Carbon, silicon, germanium, tin and lead each have two outer $p$ electrons. To first order in the spin-orbit constant $\zeta$, the $J=1$ and lower $J=2$ levels lie $\zeta/2$ and $3\zeta/2$ above the $J=0$ ground level. The model curves add mixing between $p^2$ states of equal $J$. For each atom, $\zeta$ and the repulsion parameter $F_2$ were fitted to observed levels.

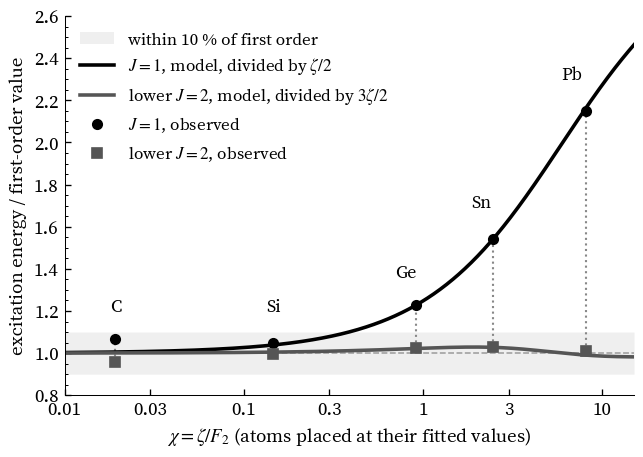

**Exercise**

(a) Over what range of $\chi$ drawn here does each formula agree with the model within 10 %? Which atoms does each range include?

(b) The $J=1$ level has no mixing partner, so it stays at its first-order energy. Use the curves at Pb to find how far mixing shifts the other two levels, in units of $\zeta$.

**Solution**

(a) The black curve leaves the band at $\chi\approx0.4$. Below that, $\zeta/2$ is good enough: C and Si qualify. The grey curve never leaves, so $3\zeta/2$ serves from $\chi=0.01$ to 15, for all five atoms.

(b) Take the black curve's height at Pb, subtract 1 and multiply by $\zeta/2$. The ground level has dropped by about $0.6\zeta$. The grey curve is still close to 1, so the $J=2$ level has dropped by nearly the same amount. In lead, $3\zeta/2$ succeeds because two large shifts cancel, not because mixing is weak.